# Margin comments on erase saturation by gate injection

**Conventions.** The stack runs channel, tunnel oxide, trap layer, blocking oxide, gate. During erase the gate is negative, and $V>0$ is the magnitude of the potential drop across the dielectrics. Displacements and fields count as positive when they point from channel to gate. The trapped charge is a uniform sheet $Q$ per area at a fixed depth in the trap layer, with $Q>0$ for net holes. Its equivalent oxide distances are

$$d_s=\varepsilon_{ox}\int_{\text{channel}}^{\text{sheet}}\frac{dz}{\varepsilon(z)},\qquad d_g=\varepsilon_{ox}\int_{\text{sheet}}^{\text{gate}}\frac{dz}{\varepsilon(z)},$$

where $\varepsilon_{ox}$ is the permittivity of a reference oxide. The tunnel and blocking oxides have permittivities $\varepsilon_t$ and $\varepsilon_b$. The threshold $V_T$ is measured from that of the same stack with $Q=0$.

## Comment 1: one charge, two fields

**Problem.** Express the tunnel-oxide field $E_t$ and the blocking-oxide field $E_b$ during erase through $V$ and $V_T$.

**Solution.** First relate $V_T$ to $Q$. At threshold the channel requires a fixed displacement $D^*$ at its surface. Gauss's law makes the displacement beyond the sheet $D^*+Q$, so the gate potential relative to the channel is $-[D^*d_s+(D^*+Q)d_g]/\varepsilon_{ox}$. Subtracting its value at $Q=0$ gives

$$V_T=-\frac{Q\,d_g}{\varepsilon_{ox}}.$$

During erase let $D_s$ and $D_g$ be the displacements on the channel and gate sides of the sheet. Then

$$D_g-D_s=Q,\qquad D_sd_s+D_gd_g=\varepsilon_{ox}V.$$

Solving these and replacing $Q$ by $-\varepsilon_{ox}V_T/d_g$ yields

$$E_t=\frac{D_s}{\varepsilon_t}=\frac{\varepsilon_{ox}}{\varepsilon_t}\,\frac{V+V_T}{d_s+d_g},\qquad E_b=\frac{D_g}{\varepsilon_b}=\frac{\varepsilon_{ox}}{\varepsilon_b}\,\frac{V-V_Td_s/d_g}{d_s+d_g}.$$

As erase lowers $V_T$, the field that injects holes falls and the field that injects gate electrons rises.

## Comment 2: what "exponential accuracy" retains

**Problem.** Holes enter from the channel over a barrier $\phi_h$, electrons from the gate over a barrier $\phi_e$, both barriers being energies. Find the tunnelling exponents for triangular barriers, and the balance condition that they give.

**Solution.** For a carrier of tunnelling mass $m$ in a field $E$, the barrier falls from $\phi$ to zero over the distance $\phi/(qE)$. The WKB exponent is

$$\frac{2}{\hbar}\int_0^{\phi/(qE)}\sqrt{2m(\phi-qEz)}\,dz=\frac{B}{E},\qquad B=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}.$$

The triangle must end inside the oxide, so the voltage across that oxide must exceed $\phi/q$.

The Fowler-Nordheim currents are

$$J_h=A_hE_t^2e^{-B_h/E_t},\qquad J_e=A_eE_b^2e^{-B_e/E_b}.$$

Let constant fractions $c_h$ and $c_e$ of them be captured in the sheet, and let no other current change $Q$. The charge is stationary when $c_hJ_h=c_eJ_e$, or

$$\ln\!\left[\kappa\left(\frac{E_t}{E_b}\right)^2\right]=\frac{B_h}{E_t}-\frac{B_e}{E_b},\qquad \kappa=\frac{c_hA_h}{c_eA_e}.$$

Exponential accuracy means the following limit: multiply both $B_h$ and $B_e$ by $\lambda$, divide the balance by $\lambda$, and let $\lambda\to\infty$ at fixed $\kappa$. The logarithm drops out, and what remains is

$$\frac{B_h}{E_t}=\frac{B_e}{E_b}.$$

The prefactors and capture fractions have left the condition, but the permittivities will return through the fields.

## Comment 3: from equal exponents to a threshold

**Problem.** Find the saturated threshold at this accuracy.

**Solution.** Write $x=D_s/D_g$. The voltage equation of Comment 1 gives $D_g=\varepsilon_{ox}V/(xd_s+d_g)$. With $Q=(1-x)D_g$ the threshold becomes

$$V_T(x)=V\,\frac{(x-1)\,d_g}{x\,d_s+d_g}.$$

This step uses electrostatics alone. The injection physics enters through $x$: equal exponents require $E_t/E_b=B_h/B_e$, hence

$$x=\frac{\varepsilon_tE_t}{\varepsilon_bE_b}=\frac{B_h\varepsilon_t}{B_e\varepsilon_b}\equiv r.$$

Therefore

$$\boxed{V_{T,\mathrm{sat}}=V\,\frac{(r-1)\,d_g}{r\,d_s+d_g}}$$

The slope $dV_{T,\mathrm{sat}}/dV$ has the sign of $r-1$. For $r>1$ a stronger erase saturates at a higher threshold. For $r=1$ the sheet ends neutral at every $V$, and for $r<1$ a stronger erase saturates lower.

## Comment 4: why the cell goes to this point

**Problem.** Show that the balance is unique and attracts the threshold from both sides. Use the Fowler-Nordheim laws throughout the interval $-V<V_T<Vd_g/d_s$, in which both fields are positive.

**Solution.** The charge obeys $dQ/dt=c_hJ_h-c_eJ_e$, so

$$\frac{dV_T}{dt}=-\frac{d_g}{\varepsilon_{ox}}\,(c_hJ_h-c_eJ_e).$$

Each current rises with its field, because

$$\frac{d}{dE}\left(E^2e^{-B/E}\right)=(2E+B)\,e^{-B/E}>0.$$

By Comment 1, $E_t$ rises and $E_b$ falls with $V_T$. The difference $c_hJ_h-c_eJ_e$ is therefore strictly increasing in $V_T$. It is negative near the lower end of the interval, where $J_h\to0$, and positive near the upper end, where $J_e\to0$. It has one zero. Above that zero $V_T$ falls, and below it $V_T$ rises.

The second case matters when the balance lies at $V_T>0$: an erase pulse applied to a neutral cell then charges it with electrons.

## Comment 5: the first term that was dropped

**Problem.** Find the leading shift of the saturated threshold caused by the prefactors.

**Solution.** In terms of $x$, the hole exponent is $B_h/E_t=(r/x)\,B_e/E_b$, and the field ratio is $E_t/E_b=x\varepsilon_b/\varepsilon_t$. The full balance reads

$$\left(\frac rx-1\right)\frac{B_e}{E_b}=\ln\!\left[\kappa\left(\frac{x\varepsilon_b}{\varepsilon_t}\right)^2\right].$$

To first order in $1/\lambda$, evaluate the logarithm and $E_b$ at $x=r$. With $L=\ln[\kappa(B_h/B_e)^2]$ this gives

$$x-r\simeq-\,\frac{rLE_b}{B_e},\qquad E_b=\frac{\varepsilon_{ox}V}{\varepsilon_b(rd_s+d_g)}.$$

Differentiating the threshold of Comment 3,

$$\frac{dV_T}{dx}=V\,\frac{d_g(d_s+d_g)}{(xd_s+d_g)^2},$$

and multiplying at $x=r$,

$$\Delta V_T\simeq-\,\frac{\varepsilon_{ox}\,r\,d_g(d_s+d_g)\,L}{\varepsilon_bB_e\,(rd_s+d_g)^3}\,V^2.$$

For $L>0$ the prefactors favour holes and lower the saturated threshold. The boxed result is linear in $V$, while this shift is quadratic.

## Comment 6: three erase drives on one stack

**Problem.** A model charge-trap stack is erased at $V=$ 12, 15 and 18 V. All its parameters are assumed:

- The tunnel oxide, trap layer and blocking oxide are 6, 8 and 10 nm thick, with relative permittivities 4, 8 and 5.
- The charge sheet lies in the middle of the trap layer.
- The barriers are $\phi_h=$ 4.2 eV and $\phi_e=$ 3 eV, and both tunnelling masses are 0.5 free-electron masses.
- The prefactor ratio is $\kappa=$ 2.

Find the saturated thresholds, and the blocking permittivity at which their order reverses.

**Solution.** Take the tunnel oxide as the reference oxide, $\varepsilon_{ox}=\varepsilon_t$. Half of the trap layer counts towards each distance, so $d_s=$ 8 nm and $d_g=$ 10 nm. The barriers give $B_h=$ 41.6 V/nm and $B_e=$ 25.1 V/nm, hence $r=$ 1.33. Since $r>1$, the threshold rises with the drive, by 158 mV per volt at exponential accuracy.

The table compares the boxed result, the same with $\Delta V_T$ added, and the numerical root of the full balance of Comment 2.

| $V$ (V) | $V_{T,\mathrm{sat}}$ (V) | $V_{T,\mathrm{sat}}+\Delta V_T$ (V) | full balance (V) |
|---|---|---|---|
| 12 | 1.89 | 1.68 | 1.69 |
| 15 | 2.37 | 2.03 | 2.05 |
| 18 | 2.84 | 2.36 | 2.39 |

At the saturated thresholds the triangular-barrier premise holds for all three drives. At the lowest one, the boxed result puts 4.63 V across the tunnel oxide and 4.66 V across the blocking oxide. Each exceeds its barrier divided by $q$, and both drops grow in proportion to $V$. The full-balance solutions meet the same two conditions.

The full balance keeps the order of the three thresholds and leaves all of them positive. With the Fowler-Nordheim laws used throughout the interval, as in Comment 4, a cell programmed above its table entry stops there on erase, and a neutral cell rises to it. Going from 12 to 18 V therefore raises the final threshold of the model cell, by 0.947 V in the boxed result and by 0.698 V in the full balance.

At exponential accuracy the order reverses when $r$ passes through 1. With the barriers, masses and tunnel oxide held fixed, this happens at

$$\frac{\varepsilon_b}{\varepsilon_0}=\frac{\varepsilon_t}{\varepsilon_0}\,\frac{B_h}{B_e},$$

which is 6.63 for this model. Above that blocking permittivity $r<1$, and a stronger erase saturates at a lower threshold. The blocking thickness changes the size of the slope through $d_g$, but not its sign.

The three drives exchange their order at a single blocking permittivity, where all three saturated thresholds pass through zero. The curves show the boxed result against $\varepsilon_b/\varepsilon_0$ for $V=$ 12, 15 and 18 V, with the barriers, the masses, all layer thicknesses and the other two permittivities held at their model values.

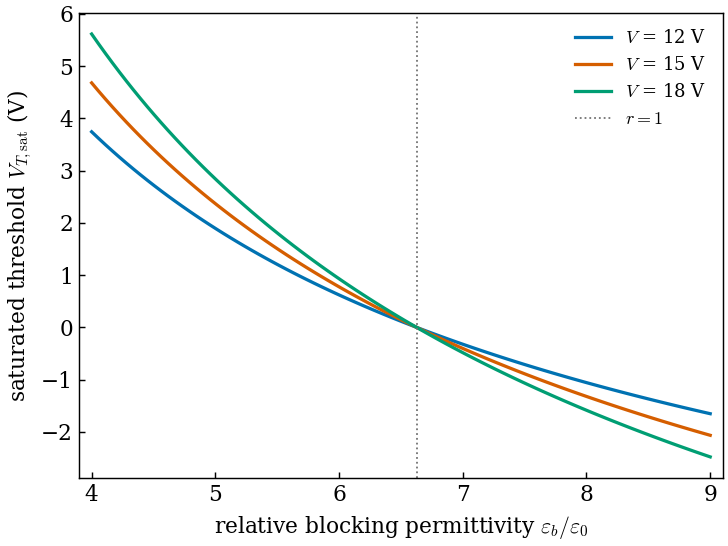

